The Goldstone-Wilczek current and the charge of a domain wall

1. Model and statement

Consider a model stack of alternating acceptor and donor molecules, with one orbital on each and a cell of length b. The electrons have charge −e, with e > 0, do not interact, and are at zero temperature. Charges and currents refer to one spin species. The acceptor of cell n lies at x = nb and has the level +m₁; the donor lies at nb + b/2 and has the level −m₁. The hopping amplitude is −T₁ within a cell and −T₂ between cells, where T₁ = T₀ − m₂/2, T₂ = T₀ + m₂/2 and T₀ > 0, so that m₂ measures the dimerisation. This is the Rice-Mele model, whose acceptor and donor amplitudes obey

E Aₙ = m₁Aₙ − T₁Dₙ − T₂Dₙ₋₁,
E Dₙ = −m₁Dₙ − T₁Aₙ − T₂Aₙ₊₁.  (1)

The Fermi level is at E = 0, and a fixed background makes the uniform stack neutral on average. For m₁ > 0 the filled band has most of its weight on the donors, and we call the stack neutral; for m₁ < 0 the weight lies mostly on the acceptors, and we call it ionic.

Write Aₙ = (−1)ⁿψ₁(nb) and Dₙ = (−1)ⁿψ₂(nb + b/2). For a plane wave ψ ∝ exp(ikx), equations (1) give the Bloch Hamiltonian d·σ, where σ = (σx, σy, σz) are the Pauli matrices and

d = (m₂ cos(kb/2), 2T₀ sin(kb/2), m₁),  |k| ≤ π/b.  (2)

Let |m₁| and |m₂| be small compared with T₀ and vary little over a cell. Expansion to first order in kb gives the Dirac Hamiltonian

H = −iħv σy ∂x + m₁σz + m₂σx,  ħv = T₀b.  (3)

H is real, so time reversal acts as complex conjugation. Define the complex mass m = m₁ + im₂ = M exp(iθ). We take m smooth and M > 0 everywhere, and follow θ continuously along x. A uniform mass gives the energies ±√(p² + M²), with p = ħvk, and defines the length ξ = ħv/M. We take as a premise the nearsightedness of a gapped system: the density and current at a point respond to changes at a distance with a weight that decays exponentially, on the scale ξ in a uniform region.

A wall is a region across which m passes from one constant value on the left to another on the right, with Δθ = θ(right) − θ(left). We shall show that, to first order in the derivatives of m, the charge density and the current along +x are

ρ = (e/2π) ∂θ/∂x,  j = −(e/2π) ∂θ/∂t,  (4)

and that a wall of any width in the Dirac model carries the charge

Q = eΔθ/2π − νe,  ν an integer.  (5)

Equations (4) are the Goldstone-Wilczek density and current. For the neutral-ionic wall, m₂ > 0 is constant and m₁ runs from −Δ₀ on the left to +Δ₀ on the right, with Δ₀ > 0. Then θ = π/2 − arctan(m₁/m₂), so Δθ = −2 arctan(Δ₀/m₂). Each derivation will show that ν = 0 in the ground state of this wall, so that

Q = −(e/π) arctan(Δ₀/m₂).  (6)

2. First derivation: adiabatic transport and Berry curvature

Begin with a mass that is uniform in space and changes slowly in time. The wave number k is conserved, and each occupied state is a two-level system with Hamiltonian d·σ. Its pseudospin s = ⟨σ⟩ is a unit vector that obeys the Heisenberg equation

ħ ∂t s = 2 d × s.

Put ε = |d| and u = d/ε. For constant d the lower band has s = −u. For slowly changing d write s = −u + s₁, where s₁ is of first order in the rate of change and is perpendicular to u because |s| = 1. The first-order terms of the equation of motion are

−ħ ∂t u = 2ε u × s₁.

Take the cross product with u and use u × (u × s₁) = −s₁. This gives

s₁ = (ħ/2ε) u × ∂t u = ħ (d × ∂t d)/(2ε³).  (7)

The velocity operator is (∂k d)·σ/ħ. The part −u of the pseudospin contributes the group velocity −∂k ε/ħ, which is odd in k and cancels in the filled band. The part s₁ contributes the velocity

Ω = d·(∂t d × ∂k d)/(2ε³) = ½ u·(∂t u × ∂k u).  (8)

Thus Ω is half the signed solid angle swept by u per unit k and unit time. It is the Berry curvature of the lower band in the (k, t) plane, with its sign convention fixed by (8). The current is j = −e ∫ Ω dk/2π.

For the Dirac Hamiltonian, d = (m₂, ħvk, m₁), and ∂k d has length ħv and points along y. The y component of d × ∂t d is m₁∂t m₂ − m₂∂t m₁ = M²∂tθ. Hence Ω = ħvM²∂tθ/(2ε³), and

j = −(e/4π) ∂tθ ∫ M² dp/(p² + M²)^(3/2) = −(e/2π) ∂tθ.  (9)

The integral runs over all real p and equals 2, since its antiderivative is p/√(p² + M²). Both M and v have dropped out. When θ increases by 2π, the vector u covers the sphere once and one electron passes to the right through every point.

Now let the mass also vary slowly in space. By nearsightedness the current can be expanded in local derivatives of m. At first order it consists of the term (9) and a possible term proportional to the spatial derivatives. The latter would persist in a static ground state. Such a state is invariant under time reversal and carries no current, so this term vanishes. The continuity equation then reads

∂tρ = −∂x j = (e/2π) ∂t∂xθ.

Build the profile slowly out of a uniform stack, for which ρ = 0 and ∂xθ = 0. Integration over time gives ρ = (e/2π) ∂xθ, which completes (4).

The total charge can be found without assuming that the wall is wide. Choose two points far from the wall, one on each side, where the mass stays locally uniform while the wall is built. Equation (9) holds at both, and the charge between them obeys

dQ/dt = j(left) − j(right) = (e/2π) d(Δθ)/dt.

If no level reaches the Fermi energy on the way, the adiabatic theorem keeps the system in its ground state, and Q = eΔθ/2π. A level that crosses the Fermi energy lies in the gap at that moment and is bound to the wall. Fill or empty it as it crosses, so that the system stays in the ground state. Each such step changes Q by ±e and leaves the currents at the two distant points unchanged, which gives (5).

To build the neutral-ionic wall, hold m₂ fixed, start from m₁ = −Δ₀ everywhere, and raise m₁ to +Δ₀ on the right. At each stage H = H₀ + m₂σx, where H₀ = −iħvσy∂x + m₁σz anticommutes with σx. Therefore

H² = H₀² + m₂² ≥ m₂².

No level enters the interval |E| < m₂, whatever the shape of m₁(x). Hence ν = 0, and (6) follows.

3. Second derivation: counting the levels of a static wall

Take a static mass on the interval 0 ≤ x ≤ L, with both ends many lengths ξ away from the wall. A prime denotes d/dx. The equation Hψ = Eψ has the components

m₁ψ₁ + m₂ψ₂ − ħvψ₂′ = Eψ₁,
m₂ψ₁ − m₁ψ₂ + ħvψ₁′ = Eψ₂.

Write a real solution as ψ = r(cos φ, sin φ). The amplitude r has no zero, because a solution of a linear first-order system that vanishes at one point vanishes everywhere. Multiply the first equation by cos φ and the second by sin φ, and add. The terms in r′ cancel, leaving

ħvφ′ = m₁ cos 2φ + m₂ sin 2φ − E.  (10)

The first two terms on the right sum to M cos(2φ − θ). In terms of the angle β = θ − 2φ, measured relative to the local mass,

ħvβ′ = 2(E − M cos β) + ħvθ′.  (11)

Fixing the real direction of the spinor at an end makes the particle current vψ†σyψ vanish there and makes H self-adjoint. We choose

β(0) = −π/2,  β(L) = π/2 + 2πn,  n an integer.  (12)

A change of β by 2π reverses the sign of ψ, so all n describe the same boundary condition.

Integrate (11) from x = 0 at a given E. The derivative w = ∂β/∂E obeys ħvw′ = 2 + 2Mw sin β, with w(0) = 0. Wherever w vanishes its slope is positive, so w > 0 for x > 0. Thus β(L) increases with E, and by (11) it runs from −∞ to +∞. Each n therefore labels one level Eₙ, and the labels follow the order of the energies.

Integration of (11) over the interval, with (12), gives

2π(n + ½) = 2EₙL/ħv + Δθ − (2/ħv) ∫ M cos β dx.

At large |E| equation (11) gives cos β = (ħv/2E)(sin β)′ + O(1/E). An integration by parts then shows that the last integral is O(1/E). With η = Δθ/2π, the levels far from the gap are

Eₙ = (πħv/L)(n + ½ − η) + O(1/|n|).  (13)

The wall lowers the deep levels by the fraction η of their spacing, whatever its shape.

Let the levels with n ≤ ν − 1 be filled, which defines the integer ν in this route. Their number is infinite, so we define it with the weight exp(E/Λ), use the same cutoff energy Λ for every profile, and let Λ → ∞ at the end. Put κ = πħv/(LΛ). The remainder in (13) changes the weighted sum by a term of order (ln Λ)/Λ, which vanishes in the limit. What is left is a geometric series:

N = Σ exp[κ(n + ½ − η)] = exp[κ(ν − η)]/[2 sinh(κ/2)] = 1/κ + ν − η + O(κ).  (14)

For a uniform mass, η = 0, and β = −π/2 solves (11) at E = 0. This value lies between those that (12) requires for n = −1 and n = 0, so the negative levels have n ≤ −1 and ν = 0. The count is then N = LΛ/(πħv), which is independent of M and is cancelled by the background. It is proportional to L with no constant term, so the two ends together carry no charge. At θ = 0 the symmetry ψ(x) → σzψ(L − x) exchanges the ends, so each is neutral by itself.

The constant rotation exp(−iασy/2) of the spinor shifts θ by α and leaves β and the density unchanged. It turns the neighbourhood of either end of the interval containing the wall into an end of a uniform interval with θ = 0. By nearsightedness both ends are again neutral. The excess number ν − η in (14) thus belongs to the wall, and Q = −e(ν − η), which is (5).

The ground-state value of ν follows from the solution at E = 0: it is zero when β(L) lies between −3π/2 and π/2. For the neutral-ionic wall, 0 < θ < π, so the starting value 2φ(0) = θ(0) + π/2 lies between π/2 and 3π/2. At E = 0, equation (10) gives ħvφ′ = m₂ > 0 at 2φ = π/2, and ħvφ′ = −m₂ < 0 at 2φ = 3π/2. The angle 2φ cannot leave this interval. It follows that −3π/2 < θ(L) − 2φ(L) < π/2, so ν = 0 for every profile m₁(x), and (6) is recovered.

A similar argument covers any wall with ħv|θ′| < 2M everywhere. At E = 0, equation (11) gives β′ < 0 at β = 0 and β′ > 0 at β = −π. The angle β stays between these values, and ν = 0.

The local laws follow from this last result. For a slowly varying mass, nearsightedness permits the first-order expansion

ρ = C₁(M) ∂xθ + C₂(M) ∂xM.

The coefficients do not depend on θ, because a constant rotation shifts θ without changing ρ. Terms in ∂tθ and ∂tM are absent, because they are odd under time reversal while ρ is even. The integral of ρ must equal eΔθ/2π for every slow profile. Profiles of constant M give C₁ = e/2π, and profiles of constant θ give C₂ = 0. The continuity equation now says that j + (e/2π)∂tθ is independent of x. It vanishes in a distant region where the mass is held static and uniform, and so it vanishes everywhere. This gives both parts of (4).

4. The charge of the neutral-ionic wall

The charge (6) varies continuously with Δ₀/m₂ and takes every value between −e/2 and 0. By Niven's theorem, a rational tangent of a rational multiple of π is 0 or ±1. Hence Q/e is irrational for every positive rational ratio Δ₀/m₂ other than 1, at which Q = −e/4.

Substitution in the component equations of Section 3 shows that the wall binds the state

ψ ∝ (1, −1) exp[−(1/ħv) ∫₀ˣ m₁(x′) dx′],  E = −m₂,

which decays on both sides. It is filled in the ground state, and emptying it changes the charge to Q + e. As m₂ tends to zero from above, the two charges tend to −e/2 and +e/2. With two spin species the wall carries 2Q, 2Q + e or 2Q + 2e when this level holds two, one or no electrons.

For the model stack assume T₀ = 200 meV, b = 0.7 nm, Δ₀ = 40 meV and m₂ = 20 meV. Far from the wall M = 44.7 meV and ξ = 3.13 nm. Since Δ₀/m₂ = 2, the charge per species is an irrational multiple of e, namely Q = −0.3524 e. Two species give −0.7048 e.

Equation (8) also applies to the lattice vector (2), which lets us compute the error of the continuum limit for a wide wall. At fixed m₂ it gives Ω = −T₀b m₂ ∂t m₁/(2ε³). The wall charge, with the density averaged over a cell, is e times the integral of Ω dk dt/2π on the right-hand side of the wall, where m₁ rises from −Δ₀ to Δ₀. Put q = kb/2 and g² = m₂² cos²q + 4T₀² sin²q, so that ε² = g² + m₁². The integral of 1/ε³ over m₁ is 2Δ₀/[g²√(g² + Δ₀²)], and

Q(lattice) = −(eT₀m₂Δ₀/π) ∫ dq/[g²√(g² + Δ₀²)],  −π/2 ≤ q ≤ π/2.  (15)

For the assumed parameters this is −0.3549 e, which differs from (6) by 0.69 percent.

The wall charge falls from zero towards −e/2 as Δ₀ grows at fixed m₂ = 20 meV, and the lattice result (15) for T₀ = 200 meV stays close to the Dirac result (6) over the whole range plotted. With the hopping reduced to T₀ = 40 meV, the masses are no longer small compared with T₀, and the lattice charge is visibly more negative than (6), although it approaches the same limit.

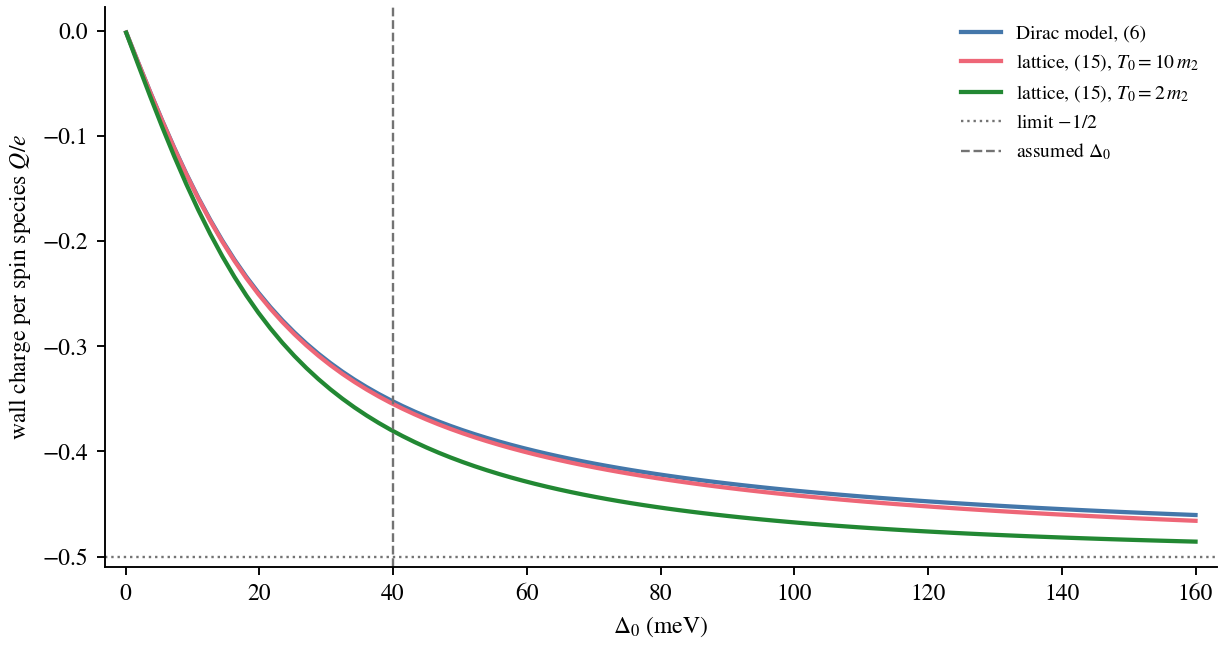

5. What each route assumes

Both routes treat independent electrons at zero temperature in a prescribed mass field, with the Fermi level in the gap on both sides of the wall. Both use nearsightedness, charge conservation and the reality of H. In both, Q is the expectation value of the excess charge in a region whose boundaries lie many lengths ξ from the wall; on the lattice, the density is first averaged over a cell. The local laws (4) rest on a first-order expansion, with the premises that ξ|∂x m| ≪ M and ħ|∂t m| ≪ M², and that m varies only over lengths much greater than ξ and times much greater than ħ/M. Within the Dirac model, (5) and (6) need no condition on the width of the wall.

The first route obtains the current and deduces the charge. It assumes a slow process that connects the uniform stack to the wall while the gap stays open far from the wall. By (7), |s₁| ≤ ħ|∂t m|/(2M²), so the condition on the rate keeps the correction to the pseudospin small. The group velocities are cancelled between k and −k, after which the integral (9) converges without a cutoff. Linear dispersion enters at the evaluation of (8), which is why the same route yields the lattice charge (15). To fix ν, it requires knowledge of the levels that cross the Fermi energy during the process.

The second route obtains the charge and deduces the current. Its count uses neither time evolution nor a path from the uniform stack. It assumes instead that the Dirac form (3) holds at all energies, that the filled sea is defined by a smooth energy cutoff common to all profiles, and that the boundary conditions follow the local angle θ as in (12), which keeps the ends neutral. It fixes ν from the final profile, through one integration of (11) at E = 0. Slow variation enters at its last step, where the total charge is converted into the local laws (4).